# Which share of the ligand combustion falls in the precursor pulse?

**Question.** I deposit ruthenium from Ru(EtCp)$_2$ and O$_2$ on Ru at 550 K. The oxygen pulse leaves adsorbed oxygen on the metal, and the next precursor pulse uses it up by burning ligands. Suppose I know this oxygen reservoir per area and the number of metal atoms deposited per cycle. How do I get the share of the combustion that happens in the precursor pulse? And is it the same as the share of CO$_2$ released in that pulse?

## Answer

The share is

$$s=\frac{N_o}{vG},\qquad v=2c+\frac h2 .$$

Here $N_o$ is the number of adsorbed oxygen atoms per area before the precursor pulse, $G$ the number of metal atoms deposited per area and cycle, and C$_c$H$_h$ the sum of all ligands on one metal atom. This share counts oxygen atoms. It equals the CO$_2$ share if CO$_2$ and H$_2$O are split between the pulses in the same proportion.

The problems below derive this under the following premises:

- A cycle is precursor pulse, purge, oxygen pulse, purge. Gaseous O$_2$ is present in the oxygen pulse alone.
- The precursor contains the metal M, carbon and hydrogen. The deposit is pure metal.
- Carbon leaves the surface as CO$_2$ and hydrogen as H$_2$O. Adsorbed oxygen leaves in these two products and in no other way.
- The precursor pulse uses up the whole reservoir $N_o$, and the oxygen pulse restores it.

### Problem 1: the oxygen demand of one precursor molecule

*How many oxygen atoms does it take to turn one M(C$_c$H$_h$) into M, CO$_2$ and H$_2$O?*

**Solution.** Write the overall reaction with unknown coefficients:

$$\mathrm{M(C}_c\mathrm{H}_h) + \alpha\,\mathrm{O_2}\rightarrow \mathrm{M}+\beta\,\mathrm{CO_2}+\gamma\,\mathrm{H_2O}.$$

Each element is conserved:

- carbon: $\beta=c$
- hydrogen: $2\gamma=h$
- oxygen: $2\alpha=2\beta+\gamma$

Hence $\gamma=h/2$ and $\alpha=c+h/4$. The demand in oxygen *atoms* is

$$v=2\alpha=2c+\frac h2 .$$

The demand in O$_2$ *molecules* is $v/2$. The oxidation state of the metal in the precursor does not enter, because the balance counts atoms.

### Problem 2: the balance between the half-cycles

*The process has become periodic: each cycle starts with the same surface as the one before. Find the share of combustion in the precursor pulse and the O$_2$ uptake per cycle.*

**Solution.** Give the carbon and hydrogen on the surface an "oxygen debt" $D$, the number of oxygen atoms per area needed to burn them. A carbon atom adds 2 to the debt and a hydrogen atom adds 1/2. By Problem 1, the precursor molecules of one cycle bring in a debt $vG$.

Let $n_p$ and $n_o$ be the oxygen atoms per area that leave in CO$_2$ and H$_2$O during the precursor and the oxygen half-cycle. Each such atom pays off one unit of debt, so over a cycle

$$\Delta D = vG-n_p-n_o .$$

In a periodic process $\Delta D=0$, which gives $n_p+n_o=vG$.

During the precursor pulse no O$_2$ is supplied, so the burned oxygen comes from the reservoir. The reservoir is used up, hence $n_p=N_o$. The share follows:

$$s=\frac{n_p}{n_p+n_o}=\frac{N_o}{vG},\qquad n_o=vG-N_o .$$

Since $n_o$ cannot be negative, the premises require $N_o\le vG$.

The oxygen pulse has two tasks: it burns the remaining debt with $vG-N_o$ atoms and refills the reservoir with $N_o$ atoms. The sum is $vG$ atoms, so the uptake is $vG/2$ molecules of O$_2$ per area and cycle. At given $G$, the reservoir shifts combustion from one pulse to the other and leaves the total uptake unchanged.

### Problem 3: what if the oxygen pulse leaves some residue?

*Start from a surface without ligand residue and with a full reservoir. Let each oxygen pulse burn a fraction $q$ of the debt it finds, with $0<q\le1$, and refill the reservoir to $N_o$. Let $G$ be the same in each cycle and $N_o\le vG$. Does the share still tend to $N_o/(vG)$?*

**Solution.** Let $D_n$ be the debt directly before the $n$-th oxygen pulse. In the first cycle the precursor brings $vG$ and the reservoir pays off $N_o$, so $D_1=vG-N_o$. Afterwards a part $(1-q)D_n$ survives the oxygen pulse and the next precursor pulse adds its own net debt:

$$D_{n+1}=(1-q)D_n+vG-N_o .$$

Repeated insertion gives a geometric sum:

$$D_n=(vG-N_o)\sum_{j=0}^{n-1}(1-q)^j=(vG-N_o)\,\frac{1-(1-q)^n}{q}.$$

The oxygen pulse of cycle $n$ burns $qD_n$, so the share in that cycle is

$$s_n=\frac{N_o}{N_o+(vG-N_o)\left[1-(1-q)^n\right]} .$$

For $n\to\infty$ the power $(1-q)^n$ vanishes and $s_n\to N_o/(vG)$, whatever the value of $q$. An incomplete oxygen pulse therefore raises the standing residue until the amount burned per pulse matches the amount left over by the precursor pulse. It changes the start of the process and not the periodic share.

### Problem 4: is $s$ the share of CO$_2$?

*In the periodic process, let $x$ be the fraction of a cycle's CO$_2$ that is released in the precursor pulse, and $y$ the same fraction for H$_2$O. How are they tied to $s$?*

**Solution.** A cycle releases $cG$ molecules of CO$_2$ and $hG/2$ of H$_2$O per area. The precursor pulse therefore releases $xcG$ and $yhG/2$. Counting their oxygen,

$$N_o=2xcG+\frac{yhG}{2}.$$

Division by $vG$ gives a weighted mean:

$$s=wx+(1-w)y,\qquad w=\frac{2c}{v}.$$

The weight $w$ is the part of the oxygen demand that belongs to carbon. If $x=y$, both equal $s$. If they differ, $s$ lies between them, and the oxygen balance leaves $x$ open within a range. Solving for $x$ and letting $y$ run from 0 to 1 yields

$$\max\!\left(0,\frac{s-1+w}{w}\right)\le x\le\min\!\left(1,\frac sw\right).$$

The upper end means that the reservoir burns carbon first, the lower end that it burns hydrogen first. A CO$_2$ signal by itself thus gives $x$ and in general not $s$; together with the water signal, which gives $y$, it yields $s$.

### Problem 5: reading the share from a balance

*A microbalance records the mass change $\Delta m_1$ per area from the start of the precursor pulse to the end of its purge, and the change $\Delta m$ over the whole periodic cycle. Find $s$ from the ratio $r=\Delta m_1/\Delta m$.*

**Solution.** Let $m_P$ and $m_M$ be the masses of a precursor molecule and a metal atom. Over a full periodic cycle the surface gains the metal, so $\Delta m=Gm_M$.

In the precursor half-cycle the surface gains $Gm_P$ and loses the products. One oxygen atom leaving in CO$_2$ carries away $\mu_C=m_{\mathrm{CO_2}}/2$, its own mass included. One leaving in H$_2$O carries away $\mu_W=m_{\mathrm{H_2O}}$. If a fraction $\zeta$ of the reservoir leaves as CO$_2$, the mean mass removed per oxygen atom is

$$\mu=\zeta\mu_C+(1-\zeta)\mu_W,$$

and the mass change is $\Delta m_1=Gm_P-\mu N_o$. Divide by $Gm_M$ and insert $N_o=svG$:

$$r=\frac{m_P-\mu v s}{m_M}\quad\Longrightarrow\quad s=\frac{m_P-r\,m_M}{v\mu}.$$

The growth $G$ has cancelled. The split $\zeta$ may be unknown, but $\mu$ lies between $\mu_W$ = 18.0 amu and $\mu_C$ = 22.0 amu. The two limits on $s$ therefore differ by a factor of 1.22, whatever the ligands are. For equal splitting, $x=y$, the fraction is $\zeta=w$.

### Problem 6: the least oxygen exposure

*O$_2$ is an ideal gas at temperature $T$ and constant pressure $p$ above a flat surface. Which product of pressure and pulse time $t$ is at least needed to supply a periodic cycle?*

**Solution.** The gas has $p/(k_BT)$ molecules per volume. With the Maxwell distribution of the velocity component $u$ towards the surface, the number of impacts per area and time is

$$J=\frac{p}{k_BT}\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/(2k_BT)}\,du=\frac{p}{\sqrt{2\pi mk_BT}},$$

where $m$ is the mass of an O$_2$ molecule. An impact supplies at most one molecule, and Problem 2 requires $vG/2$ of them. From $Jt\ge vG/2$ follows

$$pt\ \ge\ \frac{vG}{2}\sqrt{2\pi mk_BT}.$$

If a fraction $\sigma$ of the impacts leads to uptake, the required exposure is this bound divided by $\sigma$.

### Problem 7: Ru(EtCp)$_2$ and O$_2$ at 550 K

*Apply the results to a model of your process. Assume a reservoir $N_o$ = 1.5 × 10¹⁵ cm$^{-2}$ and a growth $G$ = 3 × 10¹⁴ cm$^{-2}$ per cycle, both taken to hold at 550 K.*

**Solution.**

**Demand.** EtCp is C$_5$H$_4$C$_2$H$_5$, that is C$_7$H$_9$. Two of them give $c$ = 14 and $h$ = 18, so

$v=2c+h/2$ = 37 oxygen atoms per Ru atom.

**Share.** The demand per cycle is $vG$ = 1.11 × 10¹⁶ cm$^{-2}$, and

$s=N_o/(vG)$ = 0.135.

In this model the precursor pulse carries 13.5 % of the combustion, and the oxygen pulse the other 86.5 %. The reservoir offers 5.0 oxygen atoms per deposited Ru atom, against a demand of 37.

**Start of the process.** With an assumed burn-off fraction $q$ = 0.5 per oxygen pulse, Problem 3 gives a share of 0.238 in the first cycle and 0.139 in the fifth, on the way to 0.135.

**Products.** Carbon accounts for $w$ = 0.757 of the oxygen demand. Since $s<1-w$, the whole reservoir could go into water, and the lower limit of $x$ is 0. The possible ranges are:

| Order of burning in the precursor pulse | CO$_2$ share $x$ | H$_2$O share $y$ | Mass ratio $r$ |
|---|---|---|---|
| carbon first | 0.179 | 0 | 1.75 |
| equal shares | 0.135 | 0.135 | 1.80 |
| hydrogen first | 0 | 0.556 | 1.95 |

The same oxygen share is thus compatible with quite different CO$_2$ signals.

Carbon-first burning, equal shares and hydrogen-first burning are compared by the CO$_2$ share $x$ that each gives at an oxygen share $s$, with the carbon weight held at $w$ = 0.757. The two limits meet only at $s=0$ and $s=1$, and in between the oxygen share leaves a range of $x$ open. With hydrogen first, the precursor pulse releases no CO$_2$ until $s$ exceeds $1-w$ = 0.243, which lies above the marked share of this model.

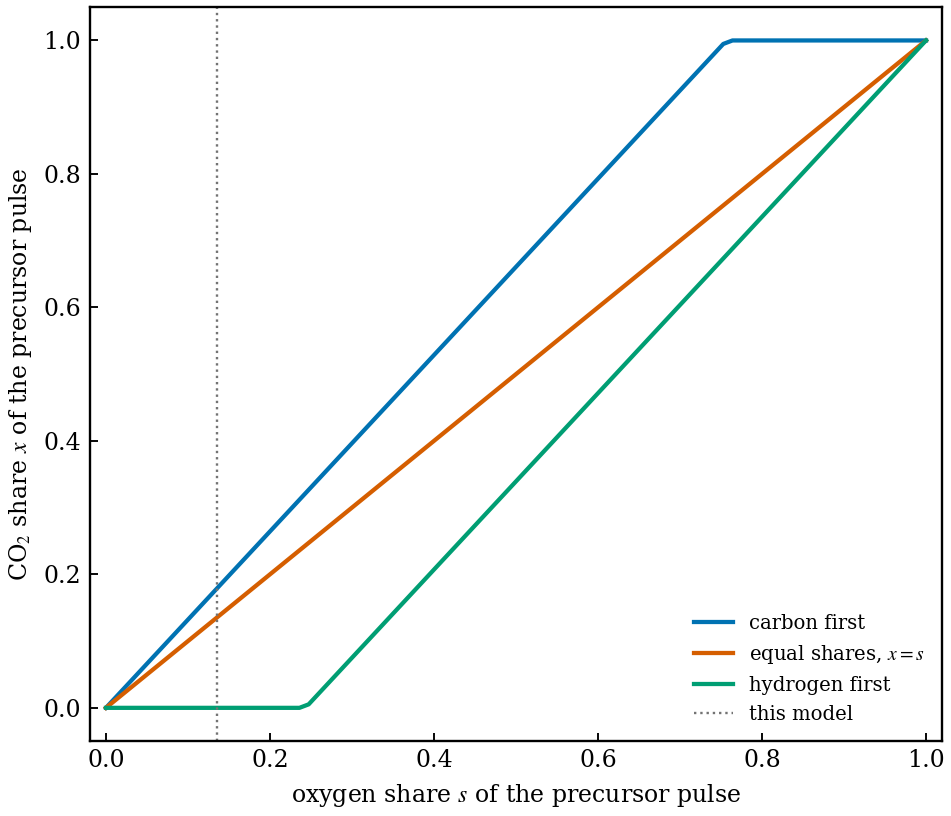

**Mass.** The last column uses atomic masses of 12.011 amu for C, 1.008 amu for H, 15.999 amu for O and 101.07 amu for Ru, which give $m_P$ = 287.4 amu. In all three rows $r>1$: the surface is heavier after the precursor half-cycle than at the end of the cycle, so the oxygen half-cycle shows a net mass loss.

Now read the table backwards. If the balance shows $r$ = 1.80 and the order of burning is unknown, Problem 5 confines the share to the interval from 0.129 to 0.158.

**Oxygen supply.** The uptake is 5.55 × 10¹⁵ molecules of O$_2$ per cm$^2$ and cycle. At 550 K the exposure must be at least 0.00279 Pa s.

So the number to compare with $N_o/(vG)$ is the oxygen carried away by CO$_2$ *and* H$_2$O in the precursor pulse, divided by the oxygen carried away by both over the full cycle.